# Locking in a trench corner: dropping exact incompressibility

**Setting and conventions**

- Plane, slow, Newtonian flow of SiO2 in a square $0\le x,y\le L$. Forces and powers are per unit depth.
- The oxide adheres to the trench walls $x=0$ and $y=0$. A pressure $P$ pushes on the top $y=L$; the side $x=L$ is free of traction.
- Grid: $n\times n$ cells, $h=L/n$, nodes $(i,j)$ with $0\le i,j\le n$. Cell $(i,j)$ has its upper right corner at node $(i,j)$ and is split by the diagonal from $(i-1,j-1)$ to $(i,j)$.
- The nodal velocity is $(u_{ij},v_{ij})$, continuous and linear in each triangle. Displacement in a time step is velocity times the step.

**Assumption examined:** the divergence is exactly zero in every triangle.

## Where it enters

The divergences in the lower ($-$) and upper ($+$) triangle of cell $(i,j)$ obey

$$hD^-_{ij}=u_{i,j-1}-u_{i-1,j-1}+v_{ij}-v_{i,j-1},$$
$$hD^+_{ij}=u_{ij}-u_{i-1,j}+v_{i-1,j}-v_{i-1,j-1}.$$

If the other three nodes of the cell are at rest, then $v_{ij}=hD^-_{ij}$ and $u_{ij}=hD^+_{ij}$. The assumption sets both to zero, so node $(i,j)$ rests too. Start at the clamped corner and go through the cells row by row: every node rests, for any $n$. This is complete locking.

## Dropping it

Let the divergence be resisted by a finite bulk viscosity $\lambda$:

$$\sigma=\lambda\,(\nabla\!\cdot w)\,I+2\mu\,e(w),$$

with $w$ the velocity, $e$ its strain rate and $\mu$ the shear viscosity. Define matrices by $w^TAw=\int(\nabla\!\cdot w)^2$ and $w^TKw=\int 2\,e\!:\!e$. With nodal forces $F$,

$$(\lambda A+\mu K)\,w=F.$$

Locking says that $D=0$ implies $w=0$, so $A$ is positive definite. On a fixed mesh, for $\lambda/\mu\to\infty$,

$$w=\frac1\lambda A^{-1}F+O\!\left(\frac{\mu}{\lambda^2}\right).$$

The first term is the first correction to $w=0$.

**Triangle stresses.** Put $q=\lambda D$ to this order, with $q=0$ outside the mesh. Balance at node $(i,j)$ reads

$$q^-_{ij}+q^+_{i+1,j}-q^-_{i,j+1}-q^+_{i+1,j+1}=2F^v_{ij}/h,$$
$$q^+_{ij}+q^-_{i,j+1}-q^+_{i+1,j}-q^-_{i+1,j+1}=0.$$

The load is $F^v_{in}=-Ph$ for $0<i<n$ and $F^v_{nn}=-Ph/2$; all other free nodes carry none. Summing the first equation down from the top and the second in from the right gives

$$q^-_{ij}+q^+_{i+1,j}=\begin{cases}-2P,& i<n\\-P,& i=n\end{cases}\qquad q^+_{ij}=-q^-_{i,j+1}.$$

Hence $q^-_{ij}=q^-_{i+1,j+1}-2P$ for $i<n$, and $q^-_{nj}=-P$. With $a=n-i$, $b=n-j$,

$$q^-=-P\min(2a+1,\,2b+2),\qquad q^+=P\min(2a+1,\,2b).$$

**Sinking speed.** Let $V$ be the mean downward speed of the top. The load power is $PLV=F^Tw$, and to first order it equals $(h^2/2\lambda)\sum q^2$. Counting triangles, $|q|=kP$ occurs $2n-k$ times for $1\le k\le 2n-1$, so

$$\sum\frac{q^2}{P^2}=\sum_{k=1}^{2n-1}k^2(2n-k)=\frac{n^2(4n^2-1)}{3},$$

$$\boxed{V_1=\frac{(4n^2-1)\,PL}{6\lambda}}$$

Since $K$ is positive semidefinite, adding $\mu K$ cannot raise $F^Tw$. Thus $V\le V_1$ at any $\mu/\lambda$.

## Yardstick: incompressible flow

The incompressible continuum flow maximises $2\times$(load power) $-\int2\mu\,e\!:\!e$ over divergence-free fields that vanish on the walls. The maximum is $PLV_0$, so any trial field bounds $V_0$ from below. With $X=x/L$, $Y=y/L$, take

$$w=c\,(2X^2Y,\,-2XY^2).$$

Its load power is $PLc$ and its dissipation is $\kappa\mu c^2$, where

$$\kappa=\int_0^1\!\!\int_0^1\left[64X^2Y^2+4(X^2-Y^2)^2\right]dX\,dY.$$

This gives $\kappa=$ 7.82. The best amplitude is $c=PL/(\kappa\mu)$, hence

$$V_0\ge\frac{PL}{\kappa\mu},\qquad \frac{V}{V_0}\le\frac{\kappa(4n^2-1)}{6}\,\frac{\mu}{\lambda}.$$

The viscosity ratio $\lambda/\mu$ is varied for a fixed mesh with $n=3$, and the speeds are plotted in units of $PL/\mu$. As the ratio grows, the full mesh speed $V$ approaches the first correction $V_1$ from below. Beyond $\lambda/\mu=$ 45.6, $V_1$ lies under the lower bound on $V_0$, and the mesh speed with it.

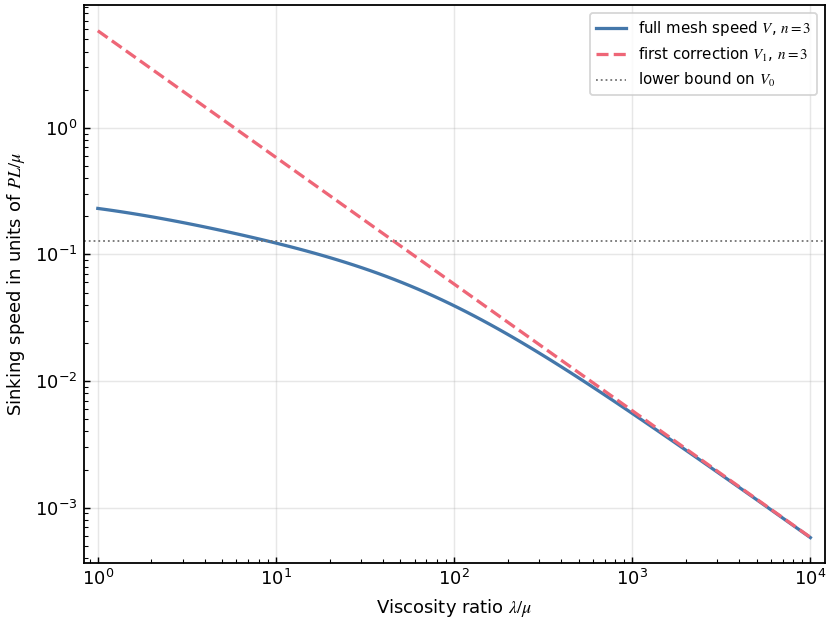

## Size in the trench corner

Model values, all assumed: $L=$ 200 nm, $P=$ 10 MPa, $\mu=$ 10¹² Pa s, $\lambda/\mu=$ 10⁶, $n=$ 20.

| Quantity | Value |
|---|---|
| First correction $V_1$ | 5.33 × 10⁻⁷ nm/s |
| Lower bound on $V_0$ | 2.56 × 10⁻⁴ nm/s |
| Upper bound on $V/V_0$ | 0.208 % |

The model mesh therefore delivers at most 0.208 % of the incompressible sinking speed: finite $\lambda$ loosens the lock but does not remove it here.

The bound on $V/V_0$ contains neither $P$ nor $L$. It reaches one at

$$n_*=\frac12\sqrt{1+\frac{6\lambda}{\kappa\mu}},$$

which is 438 cells per side for the assumed $\lambda/\mu$. For every $n<n_*$ the mesh sinks more slowly than the incompressible oxide. Mesh size, absent from the exact locking result, enters the first correction through $4n^2-1$.